You need a trial determinant for O₂ with two opposite-spin electrons in the π* pair, their orbitals set at an angle $\gamma$. It must lie at least 0.20 eV below the 0° determinant, yet keep $\langle S^2\rangle$ at or below $0.20\,\hbar^2$. All other orbitals stay frozen as Hartree–Fock gives them for the triplet. Choose $\gamma$, then estimate the energy gap between $^1\Sigma^+$ and the triplet in this model.

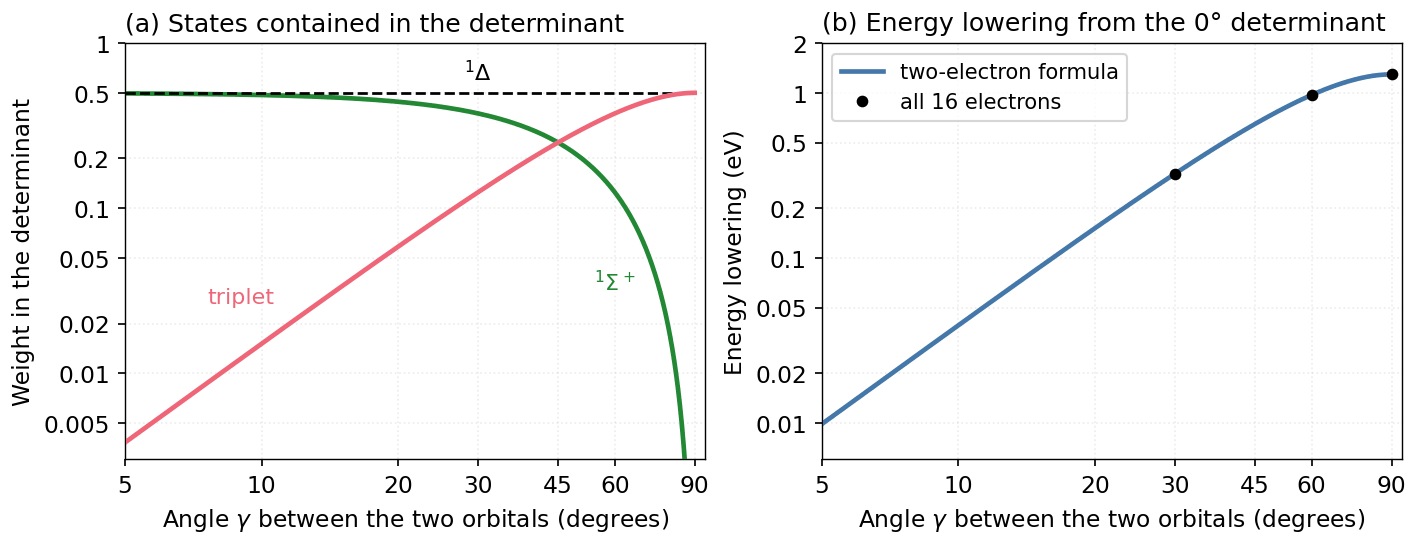

**Choice.** A triplet has $S^2=2\hbar^2$ and a singlet zero, so the spin limit caps the triplet weight at 0.10. Where the salmon curve meets that level in (a), you have the largest allowed angle; where the blue curve reaches 0.20 eV in (b), the smallest. Take $\gamma=25^\circ$, near the middle of this narrow window, with a margin of between one and two degrees on either side.

**Gap.** The dashed line in (a) is flat: opening the angle only exchanges $^1\Sigma^+$ for triplet. The energy lowering is therefore the triplet weight times the gap you want. Divide the blue curve's value by the salmon curve's at 90°, where both are nearly level and an error in angle hardly matters. One tenth of your result is the most lowering that the spin limit permits at any angle.